# Lateral range of electrons above a leaky high–low junction

**Student:** Electrons injected into a p-type epitaxial layer spread sideways and leak into the p⁺ substrate underneath. The leak acts at one face of the layer. Why should it enter the lateral decay rate as if it shortened the lifetime in the whole volume?

**Lecturer:** Let us fix the problem, then solve it with as few unknowns as we can. The layer occupies $0<z<d$, with the surface at $z=0$ and the high–low (p/p⁺) junction at $z=d$. The source is a long stripe, so nothing varies along it, and $x$ is the distance from it. We assume a steady state, low injection, and a uniform neutral layer without electric field, in which electrons have a constant diffusion coefficient $D$ and lifetime $\tau$. Away from the source the excess electron density $n$ obeys

$$\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial z^2}=\frac{n}{L^2},\qquad L=\sqrt{D\tau}. \tag{1}$$

The surface reflects electrons. The junction removes a flux $Sn$, which defines the interface loss velocity $S>0$:

$$\left.\frac{\partial n}{\partial z}\right|_{z=0}=0,\qquad -D\left.\frac{\partial n}{\partial z}\right|_{z=d}=S\,n|_{z=d}. \tag{2}$$

We write $u=z/d$ and $B=Sd/D$. A solution that is a fixed depth profile times $e^{-\gamma x}$ is called a mode, and the lateral range is $1/\gamma$ for the mode that decays most slowly.

## One basis function

**Student:** That is still a partial differential equation. Where are the few unknowns?

**Lecturer:** Multiply (1) by a function $\phi(u)$, integrate over the depth, and integrate the vertical term by parts using (2). The result is

$$\int_0^1\phi\left(\frac{\partial^2 n}{\partial x^2}-\frac{n}{L^2}\right)du=\frac{1}{d^2}\left[\int_0^1\frac{d\phi}{du}\frac{\partial n}{\partial u}\,du+B\,(\phi n)|_{u=1}\right]. \tag{3}$$

We define a model by expanding $n$ in a few functions of $u$ and requiring (3) with $\phi$ equal to each of them. This is Galerkin's method. The smallest choice is a single constant function, $n=a(x)$ and $\phi=1$. With primes for derivatives in $x$, it gives

$$a''=\gamma_{\mathrm I}^2\,a,\qquad \gamma_{\mathrm I}^2=\frac{1}{L^2}+\frac{S}{Dd}. \tag{4}$$

The range is $\ell_{\mathrm I}=1/\gamma_{\mathrm I}$. A column of unit area holds $ad$ electrons and loses $Sa$ per unit time through its floor. That is a loss rate $S/d$ per electron, which adds to $1/\tau$. This is why the leak looks like a shorter lifetime.

**Student:** I object twice. A flat profile has no gradient, so it cannot deliver electrons to the junction by diffusion. And (4) makes the range vanish as $S\to\infty$, although an electron near the surface has to cross the layer before it can be lost.

## Two basis functions

**Lecturer:** One more function answers both objections. Take

$$n=a_0(x)+a_1(x)\,p(u),\qquad p(u)=\tfrac12(3u^2-1).$$

The parabola $p$ is flat at the surface, with $p(0)=-\tfrac12$ and $p(1)=1$. Over the layer its mean is zero, its mean square is $\tfrac15$, and the mean of $(dp/du)^2$ is 3. Putting $\phi=1$ and then $\phi=p$ in (3) gives, for the column vector $\mathbf a=(a_0,a_1)^T$,

$$M\left(\mathbf a''-\frac{\mathbf a}{L^2}\right)=\frac{K\mathbf a}{d^2},\qquad M=\begin{pmatrix}1&0\\0&\tfrac15\end{pmatrix},\qquad K=\begin{pmatrix}B&B\\B&B+3\end{pmatrix}.$$

Try $\mathbf a=\mathbf v\,e^{-\gamma x}$. This is a solution if $K\mathbf v=\lambda M\mathbf v$ and

$$\gamma=\sqrt{\frac{1}{L^2}+k^2},\qquad k^2=\frac{\lambda}{d^2}. \tag{5}$$

The lifetime has dropped out of the eigenvalue problem. Because $D$ and $\tau$ are uniform, recombination and lateral diffusion carry the same matrix $M$, so $1/L^2$ shifts every $\gamma^2$ by the same amount. The form (5) therefore holds for any number of basis functions, and (4) is the case $\lambda=B$.

The condition $\det(K-\lambda M)=0$ reads

$$\lambda^2-(15+6B)\lambda+15B=0, \tag{6}$$

with the two positive roots

$$\lambda_\pm=\tfrac12\left[15+6B\pm\sqrt{225+120B+36B^2}\right]. \tag{7}$$

The first row of the eigenvalue equation gives the eigenvectors $\mathbf v_\pm=(1,c_\pm)^T$ with $c_\pm=(\lambda_\pm-B)/B$. Equation (5) gives the decay rates $\gamma_\pm$, and the range is $\ell_{\mathrm{II}}=1/\gamma_-$.

**Student:** Show me the missing gradient, then.

**Lecturer:** For small $B$, expanding (7) gives $\lambda_-=B-B^2/3+\dots$, so $c_-=-B/3+\dots$. The profile $1+c_-p$ has slope $3c_-=-B$ at $u=1$, to first order in $B$. That is the slope which (2) demands. The tilt is of order $B$, and it changes a loss that is itself of order $B$, so the flat profile gets $\lambda$ right to first order.

For $B\to\infty$, divide (6) by $B$. The lower root tends to $\lambda_-=\tfrac52$, and the range stays finite, since diffusion across the layer now limits the loss.

## The general statement

**Student:** You chose the parabola yourself. How do I know that your $\tfrac52$ belongs to the layer and not to the parabola?

**Lecturer:** We compare with the full solution. The function $n=\cos(kz)\,e^{-\gamma x}$ meets the surface condition, and it satisfies (1) when $\gamma^2=1/L^2+k^2$, which is (5) again. The junction condition becomes $Dk\sin kd=S\cos kd$, or

$$kd\,\tan kd=\frac{Sd}{D}=B. \tag{8}$$

Write $\xi=kd$. The function $\xi\tan\xi$ rises from zero to infinity in each interval $m\pi<\xi<(m+\tfrac12)\pi$, with $m=0,1,2,\dots$, and is negative between these intervals. Each interval thus holds one root $\xi_m$, with $k_m=\xi_m/d$ and a decay rate $\gamma_m$. By the Sturm–Liouville theorem the profiles $\cos(\xi_m u)$ are orthogonal and complete. The lowest is positive throughout the layer, so any injection of electrons excites it. The range is $\ell=1/\gamma_0$.

As $B\to\infty$, $\xi_0^2$ tends to $\pi^2/4$ = 2.467. The model's $\tfrac52$ is higher by 1.3 %.

**Student:** One limit could be luck. A quadratic equation looks nothing like a tangent.

**Lecturer:** Solve (6) for $B$ and expand it, then expand (8) with $\lambda=\xi^2$:

$$\text{two functions:}\quad B=\frac{\lambda(15-\lambda)}{15-6\lambda}=\lambda+\frac{\lambda^2}{3}+\frac{2\lambda^3}{15}+\frac{4\lambda^4}{75}+\dots$$

$$\text{full layer:}\quad B=\sqrt\lambda\,\tan\sqrt\lambda=\lambda+\frac{\lambda^2}{3}+\frac{2\lambda^3}{15}+\frac{17\lambda^4}{315}+\dots$$

One function reproduces the first term, and two functions reproduce the first three. The fourth coefficients differ by $\delta$ = 6.35 × 10⁻⁴, so $\lambda_--\xi_0^2=\delta\,B^4$ to leading order in small $B$. The pole of the fraction at $\lambda=\tfrac52$ stands in for the first pole of the tangent.

**Student:** A series does not bound the error at a given $B$. If I use the range to choose a spacing, I need to know on which side I err.

**Lecturer:** A single basis function $\phi$ of any shape gives, from (3),

$$\lambda[\phi]=\frac{\int_0^1(d\phi/du)^2\,du+B\,\phi(1)^2}{\int_0^1\phi^2\,du}.$$

By the Rayleigh–Ritz principle the minimum of this quotient is $\xi_0^2$, reached at $\phi=\cos(\xi_0u)$. Its minimum over combinations of 1 and $p$ is $\lambda_-$, and its value for the constant is $B$. Hence $\xi_0^2\le\lambda_-\le B$, which means $\ell_{\mathrm I}\le\ell_{\mathrm{II}}\le\ell$. Both models err towards too short a range.

For a bound on the other side, use $\sin\xi_0<\xi_0<\pi/2$ in (8):

$$\frac{\xi_0^2}{B}=\xi_0\cot\xi_0>\cos\xi_0>1-\frac{\xi_0^2}{2}.$$

Solving for $\xi_0^2$ and dividing by $d^2$ gives

$$\frac{1}{1+B/2}\,\frac{S}{Dd}<k_0^2\le\frac{S}{Dd}. \tag{9}$$

This proves that $k_0^2$ approaches $S/(Dd)$ when $Sd\ll D$. It also gives $\gamma_0^2>\gamma_{\mathrm I}^2/(1+B/2)$, and so $\ell<\ell_{\mathrm I}(1+B/4)$, whatever the lifetime.

## Numbers

**Student:** If $B$ has to be small for the simple formula, the leak can hardly matter.

**Lecturer:** Take $d$ = 5 µm and $S$ = 100 cm/s, with assumed values $D$ = 25 cm²/s and $\tau$ = 10 µs. The results belong to this model layer. We have $B$ = 0.0020 and $L$ = 158 µm, while $\sqrt{Dd/S}$ = 112 µm. Equation (4) gives $\ell_{\mathrm I}$ = 91.29 µm, and by (9) the full range exceeds this by less than 0.050 %. The leak has cut the range to 58 % of $L$.

You are mixing two comparisons. The flatness of the profile is set by $B$, the ratio of the crossing time $d^2/D$ = 0.0100 µs to the leakage time $d/S$ = 5 µs. For small $B$, (9) gives $k_0^2L^2\approx S\tau/d$, so the importance of the leak is then set by the ratio of the leakage time to $\tau$.

In the lowest mode, (8) makes the junction flux equal to $Dk_0^2\int_0^d n\,dz$, and recombination removes $\tau^{-1}\int_0^d n\,dz$. The junction's share of the loss is therefore $k_0^2/\gamma_0^2$ = 66.7 %. Yet the density at the junction is lower than at the surface by just $1-\cos\xi_0$ = 0.10 %.

**Student:** Then when does the second function earn its place?

**Lecturer:** Keep $d$, $D$ and $\tau$ and raise $S$. The three ranges follow from (4), (7) and (8).

| $S$ (cm/s) | $B$ | $\ell_{\mathrm I}$ (µm) | $\ell_{\mathrm{II}}$ (µm) | $\ell$ (µm) |
|---|---|---|---|---|
| 100 | 0.00200 | 91.29 | 91.31 | 91.31 |
| 10⁴ | 0.200 | 11.15 | 11.52 | 11.52 |
| 10⁵ | 2 | 3.535 | 4.638 | 4.641 |
| 10⁶ | 20 | 1.118 | 3.325 | 3.341 |

In the last row the flat profile gives less than half the full range. The two-function range is within one percent in all four rows.

Near $B=1$ the flat-profile range parts from the other two and keeps falling, while $\ell_{\mathrm{II}}$ and $\ell$ run together and level off at about 3.2 µm, because diffusion across the layer limits the loss. The plot shows the three ranges against $S$ for $d$ = 5 µm, $D$ = 25 cm²/s and $\tau$ = 10 µs. The drop below $L$ sets in much earlier, around $S=d/\tau$ = 50 cm/s, where the leakage time equals the lifetime and all three curves still agree.

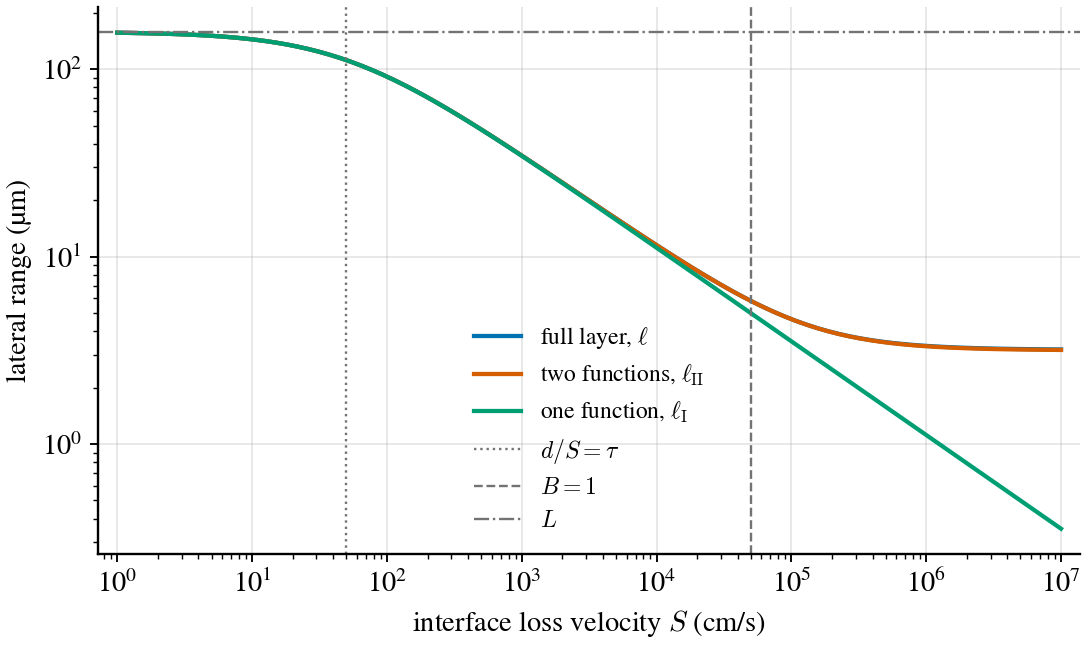

The upper root is less accurate. In the first row $\lambda_+$ = 15.01, against $\xi_1^2$ = 9.874. The corresponding decay lengths are 1.29 µm and 1.59 µm.

## From the range to a collected current

**Student:** My source sits at the surface and does not inject the shape of your lowest mode. Those fast modes could spoil the prediction.

**Lecturer:** We can compute their share. Let $J$ electrons per unit time and unit stripe length enter towards positive $x$ at $x=0$, $z=0$, with no other flux through the plane $x=0$. At $x=W$ put an absorbing wall, $n=0$, through the full depth. If source and wall represent the emitter and collector of the lateral npn transistor in a latch-up path, the collected fraction $T$ is its base transport factor.

Projecting the source on 1 and $p$ gives $-Dd\,M\mathbf a'(0)=J\,(1,-\tfrac12)^T$. The solution that vanishes at the wall is

$$\mathbf a=\sum_\pm A_\pm\mathbf v_\pm\sinh[\gamma_\pm(W-x)].$$

Since $K$ and $M$ are symmetric and the roots differ, $\mathbf v_+^TM\mathbf v_-=0$. Multiplying the source condition by $\mathbf v_\pm^T$ then gives $Dd\,A_\pm\gamma_\pm\cosh\gamma_\pm W=Jw_\pm$, with the weights $w_\pm$ written below. The lateral current is $-Dd\,a_0'$, because $p$ has zero mean. At the wall this yields

$$T=\sum_\pm\frac{w_\pm}{\cosh\gamma_\pm W},\qquad w_\pm=\frac{1-c_\pm/2}{1+c_\pm^2/5}.$$

Each weight is the surface value of the profile, times its mean, divided by its mean square. The same steps with the cosines give

$$T=\sum_{m=0}^\infty\frac{w_m}{\cosh\gamma_mW},\qquad w_m=\frac{4\sin\xi_m}{2\xi_m+\sin2\xi_m}. \tag{10}$$

For $m\ge1$ we have $\sin2\xi_m>0$ and $\xi_m>m\pi$, so $|w_m|<1$ and $\gamma_m>m\pi/d$. Using $1/\cosh y<2e^{-y}$ and summing the geometric series, all the fast modes together contribute less than $2/(e^{\pi W/d}-1)$ in magnitude.

**Student:** And what does that leave for our layer?

**Lecturer:** With $S$ = 100 cm/s the weights are $w_-$ = 1.00033 and $w_0$ = 1.00033, so the surface source feeds the lowest mode with a weight close to one. For a wall at $W$ = 200 µm the bound on the fast modes is 5.3 × 10⁻⁵⁵. One function gives $T=1/\cosh\gamma_{\mathrm I}W$ = 0.2209, two functions give 0.2211, and the full layer gives 0.2211. With $S=0$ the lowest mode is flat, the other weights vanish, and $T=1/\cosh(W/L)$ = 0.5229.

To reach a smaller fraction $T_*$ we move the wall outwards, which lowers the bound on the fast modes further. The first term of (10) then gives the spacing

$$W_*=\ell\,\operatorname{arcosh}(w_0/T_*).$$

For $T_*$ = 0.01 this is 484 µm above the leaky junction, against 838 µm above a reflecting one.